# Suppression of surface loss by a built-in back-side drift field

**The result.** An electron is born at the back surface of a p-type layer of thickness $d$. A uniform built-in field drives it at drift speed $v$ towards a collecting junction at the other face. With diffusion coefficient $D$ and surface recombination velocity $S$, it is collected with probability

$$P_0=\frac{1}{1+\dfrac{S}{v}\left(1-e^{-vd/D}\right)} .\tag{1}$$

Each comment below supplies one step towards (1) or one consequence of it.

**Premises and conventions.**

- The back surface is at $x=0$ and the edge of the collecting junction at $x=d$. Fluxes and fields are positive towards the junction. The problem is one-dimensional, and $q>0$ is the elementary charge.
- The acceptor density $N(x)$ falls from $N(0)$ to $N(d)=N(0)/r$, with $r>1$. All acceptors are ionised.
- The band gap, the effective densities of states and the temperature $T$ are uniform. Carriers are non-degenerate, so the Einstein relation $D=\mu kT/q$ holds for electrons, and its counterpart holds for holes. The electron mobility $\mu$ and $D$ do not vary with $x$ or with the field.
- The excess electrons are too few to change the field, and they do not recombine in the bulk.
- The surface removes excess electrons at the rate $S$ times their density at $x=0^+$, with $S>0$.
- The junction removes every electron that reaches it, so the excess density vanishes at $x=d$.

## Comment 1: where the uniform field comes from

In equilibrium the hole flux is zero. Drift and diffusion of holes therefore cancel:

$$\mu_p\,p\,E-D_p\frac{dp}{dx}=0 .$$

Let the layer be neutral, and drop the equilibrium electrons from the charge balance, so that $p=N$. With $D_p/\mu_p=kT/q$,

$$E(x)=\frac{kT}{q}\,\frac{1}{N}\frac{dN}{dx} .\tag{2}$$

A uniform $E$ requires $d\ln N/dx$ to be constant. The doping profile is then exponential:

$$N(x)=N(0)\,e^{-\kappa x},\qquad \kappa=\frac{\ln r}{d} .$$

The field is $E=-kT\kappa/q$. It points towards the back surface, so it pushes electrons, which are negative, towards the junction. Their drift speed is

$$v=-\mu E=\frac{\mu kT}{q}\,\kappa=D\kappa=\frac{D\ln r}{d} .\tag{3}$$

Two consequences follow. First, $\kappa=v/D$, so the decay constant of the doping is also the constant in the exponential of (1). Second,

$$\frac{vd}{D}=\ln r,\qquad e^{-vd/D}=\frac1r .\tag{4}$$

The exponential in (1) is thus fixed by the doping ratio. Thickness, mobility and temperature have cancelled from it.

## Comment 2: how a neutral layer can hold a field

By Gauss's law the charge density is $\varepsilon\,dE/dx$, where $\varepsilon$ is the permittivity. A uniform field makes this zero, which agrees with $p=N$ inside the layer. The charge that sustains the field lies at the ends.

Suppose that the field is zero behind the back surface, and treat the charge there as a sheet. Gauss's law across the sheet gives its charge per area:

$$\sigma=\varepsilon E(0^+)=-\frac{\varepsilon kT\ln r}{qd} .$$

The sign is negative: holes have moved from the heavily doped end towards the junction and have left ionised acceptors uncovered.

## Comment 3: from one carrier to a steady equation

A collection probability belongs to one carrier, while (1) contains no time. A time integral makes the connection.

Let $f(x,t)$ be the probability density for finding the electron at $x$ at time $t$, if it was born at $x_0$ at $t=0$. It obeys

$$\frac{\partial f}{\partial t}=-\frac{\partial j}{\partial x},\qquad j=vf-D\frac{\partial f}{\partial x},\qquad f(x,0)=\delta(x-x_0),$$

with $j(0,t)=-Sf(0,t)$ and $f(d,t)=0$.

The layer must be empty at late times. To show this, put $u=e^{-\kappa x}f$, so that $j=-De^{\kappa x}\,\partial u/\partial x$, and define $W=\int_0^d e^{-\kappa x}f^2\,dx$. An integration by parts gives

$$\frac12\frac{dW}{dt}=-\int_0^d u\,\frac{\partial j}{\partial x}\,dx=-S f(0,t)^2-D\int_0^d e^{\kappa x}\left(\frac{\partial u}{\partial x}\right)^2dx .$$

Because $u(d,t)=0$, the Cauchy–Schwarz inequality yields $\int_0^d u^2dx\le d^2\int_0^d(\partial u/\partial x)^2dx$. Also $e^{\kappa x}\ge1$, and $\int_0^d u^2dx\ge e^{-\kappa d}W$. Together these give

$$\frac{dW}{dt}\le-\frac{2D}{d^2}\,e^{-\kappa d}\,W .$$

So $W$ decays at least exponentially. The probability that the electron is still in the layer decays too, since $\left(\int_0^d f\,dx\right)^2\le W\int_0^d e^{\kappa x}dx$.

Now define the time integrals

$$m(x)=\int_0^\infty f\,dt,\qquad J(x)=\int_0^\infty j\,dt=vm-D\frac{dm}{dx} .$$

Integrating the transport equation over all times gives $0-\delta(x-x_0)=-dJ/dx$, or

$$\frac{dJ}{dx}=\delta(x-x_0) .\tag{5}$$

This is also the equation of a steady density fed by a source of unit strength at $x_0$. The quantity $J(d)$ is the probability $P$ of collection, and $-J(0)=S\,m(0)$ is the probability of surface loss. Integrating (5) across the layer gives

$$P+S\,m(0)=1 .\tag{6}$$

## Comment 4: the surface condition contains the total flux

For a carrier born inside the layer, what the surface removes must arrive there by drift and diffusion together:

$$v\,m(0)-D\,m'(0)=-S\,m(0)\quad\Longrightarrow\quad D\,m'(0)=(v+S)\,m(0) .$$

Diffusion towards the surface has to supply the recombination and also balance the drift away from it.

The shorter condition $D\,m'(0)=S\,m(0)$ is wrong when $v\neq0$. It would make the total flux at the surface $(v-S)\,m(0)$. For $v>S$ this is positive, and the surface would then emit electrons instead of removing them.

## Comment 5: one integration for every starting depth

By (5), the flux is piecewise constant:

$$J=-S\,m(0)\ \ (0<x<x_0),\qquad J=P\ \ (x_0<x<d) .$$

The definition of $J$ can be written with an integrating factor:

$$J=-D\,e^{\kappa x}\frac{d}{dx}\left(e^{-\kappa x}m\right)\quad\Longrightarrow\quad \frac{d}{dx}\left(e^{-\kappa x}m\right)=-\frac{J}{D}\,e^{-\kappa x} .$$

The density $m$ is continuous at $x_0$, because a jump in $m$ would give $J$ a delta function that (5) does not allow. Integrate from $0$ to $d$ and use $m(d)=0$:

$$m(0)+\frac{S\,m(0)}{D}\int_0^{x_0}e^{-\kappa x}dx=\frac{P}{D}\int_{x_0}^{d}e^{-\kappa x}dx .$$

Since $D\kappa=v$, the integrals give

$$m(0)\left[1+\frac Sv\left(1-e^{-\kappa x_0}\right)\right]=\frac Pv\left(e^{-\kappa x_0}-e^{-\kappa d}\right) .$$

Insert $m(0)=(1-P)/S$ from (6) and multiply by $S$:

$$(1-P)\left[1+\frac Sv\left(1-e^{-\kappa x_0}\right)\right]=P\,\frac Sv\left(e^{-\kappa x_0}-e^{-\kappa d}\right) .$$

Collect the terms in $P$. The two contributions with $e^{-\kappa x_0}$ cancel in its coefficient, which leaves

$$P(x_0)=\frac{1+\dfrac Sv\left(1-e^{-vx_0/D}\right)}{1+\dfrac Sv\left(1-e^{-vd/D}\right)} .\tag{7}$$

At $x_0=d$ this is 1, as it must be for a carrier born at the junction.

## Comment 6: what "born at the surface" means

The source is placed at $x_0>0$, and then $x_0\to0^+$. The carrier is thus released just inside the layer and has the same chance to diffuse or drift as any other carrier there. The numerator of (7) tends to 1, and (7) becomes (1).

In this limit the flux equals $P_0$ throughout $0<x<d$, and the density is

$$m(x)=\frac{P_0}{v}\left[1-e^{-v(d-x)/D}\right] .$$

The flux just inside the surface is now positive, although the surface still removes carriers. There is no conflict with Comment 4. The source lies between the surface and the point where the flux is read, so the balance there is $S\,m(0)+P_0=1$.

## Comment 7: why the probability obeys a different surface condition

Differentiating (7) with respect to the starting depth gives

$$D\,P''+v\,P'=0,\qquad D\,P'(0)=S\,P(0) .$$

The density obeys $D\,m''-v\,m'=0$ away from the source, with $D\,m'(0)=(v+S)\,m(0)$. The drift term has changed sign, and $v$ has left the surface condition.

Integration by parts shows that the two sets belong together. For $m$ and $P$ satisfying their respective surface conditions,

$$\left[P\,(D\,m'-v\,m)-D\,P'\,m\right]_{x=0}=P(0)\,S\,m(0)-S\,P(0)\,m(0)=0 .$$

The boundary term at the surface vanishes because $v$ appears in one condition and is absent from the other. Using the density's condition for $P$ would leave a term proportional to $v$.

## Comment 8: what "strong drift" means

Write (1) as the odds of loss against collection:

$$\frac{1-P_0}{P_0}=\frac Sv\left(1-e^{-vd/D}\right)=\frac SD\int_0^d e^{-vx/D}\,dx .\tag{8}$$

For every $x>0$ the integrand falls as $v$ rises. At fixed $S$, $D$ and $d$, a faster drift therefore raises $P_0$.

- **No drift.** As $v\to0$ the integral tends to $d$, and $P_0\to1/(1+Sd/D)$. The ratio $S/v$ diverges, but its product with the bracket stays finite.
- **Strong drift.** For $vd/D\to\infty$ at fixed $S/v$, $P_0\to1/(1+S/v)$. Loss and collection then compete in the ratio $S:v$.
- **Unlimited drift speed.** If $v\to\infty$ while $S$ stays fixed, $S/v$ also vanishes and $P_0\to1$.

The bracket in (8) is less than 1 for finite $vd/D$, so $1/(1+S/v)$ is a lower bound on $P_0$. By (4) the bracket is $1-1/r$ in a graded layer. For one decade of doping it is $9/10$, and the strong-drift formula overstates the odds of loss by the factor $10/9$.

## Comment 9: the gain expressed through the doping

Insert (3) and (4) into (8):

$$\frac{1-P_0}{P_0}=\frac{Sd}{D}\,\eta,\qquad \eta=\frac{1-1/r}{\ln r} .\tag{9}$$

Without the field the odds are $Sd/D$. The grading multiplies them by $\eta$, whatever the values of $S$, $d$ and $D$.

The loss probability itself falls by a smaller factor. With $a=Sd/D$, its ratio to the value without a field is

$$\frac{\eta a/(1+\eta a)}{a/(1+a)}=\eta\,\frac{1+a}{1+\eta a}>\eta ,$$

because $\eta<1$. The ratio tends to $\eta$ when $a\to0$.

The factor $\eta$ is also the mean of $N(x)/N(0)$ over the layer. This reading extends to other profiles if $p=N$ is kept as a premise. Equation (2) gives $v(x)=-D\,N'/N$, and hence

$$J=-\frac DN\,\frac{d}{dx}(N\,m) .$$

For birth at the surface $J=P_0$. Multiplying by $N/D$ and integrating gives $N(0)\,m(0)=(P_0/D)\int_0^dN\,dx$. With $S\,m(0)=1-P_0$,

$$\frac{1-P_0}{P_0}=\frac SD\int_0^d\frac{N(x)}{N(0)}\,dx .$$

A linear fall between the same end values has the mean $(1+1/r)/2$. For one decade this is 0.550, against 0.391 for the exponential profile. At equal end dopings, the exponential profile gives the smaller surface loss of the two.

## Numerical illustration: a graded epitaxial silicon layer

The layer is 4 μm thick, its doping falls by a factor of 10 from the back surface to the junction, and the temperature is 300 K. The model takes an assumed electron diffusion coefficient of 25 cm²/s and an assumed surface recombination velocity of 10⁵ cm/s. The probabilities below are therefore results of the model.

**Field and drift.** The potential drop $kT\ln r/q$ is 59.5 mV. Across the layer it gives a field of magnitude 149 V/cm. Equation (3) gives $v$ = 1.44 × 10⁵ cm/s, so $S/v$ = 0.695.

**End charge.** With the static dielectric constant of silicon, 11.7 (compiled value, Ioffe Institute, 300 K), the sheet in Comment 2 holds 9.62 × 10⁸ elementary charges per cm².

**Collection.** Without a field the odds of loss are $Sd/D$ = 1.60. The grading multiplies them by $\eta$ = 0.391 and brings them to 0.625.

| Case | Collection probability | Loss probability |
|---|---|---|
| No field, $1/(1+Sd/D)$ | 0.385 | 0.615 |
| Graded layer, equation (1) | 0.615 | 0.385 |
| Strong-drift formula, $1/(1+S/v)$ | 0.590 | 0.410 |

The decade of doping reduces the loss probability to 0.625 of its value without a field. The strong-drift formula lies below the result of equation (1), as Comment 8 requires.

The strong-drift formula merges with equation (1) at large doping ratios but falls towards zero as $r\to1$, where equation (1) approaches the value without a field. The curves show the collection probability against $r$, with the thickness held at 4 μm, the diffusion coefficient at 25 cm²/s and the surface recombination velocity at 10⁵ cm/s.

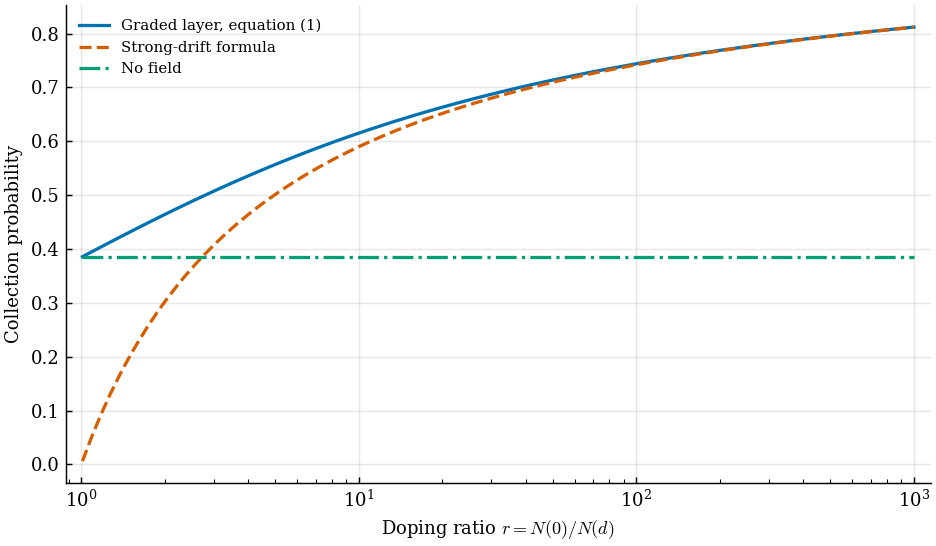

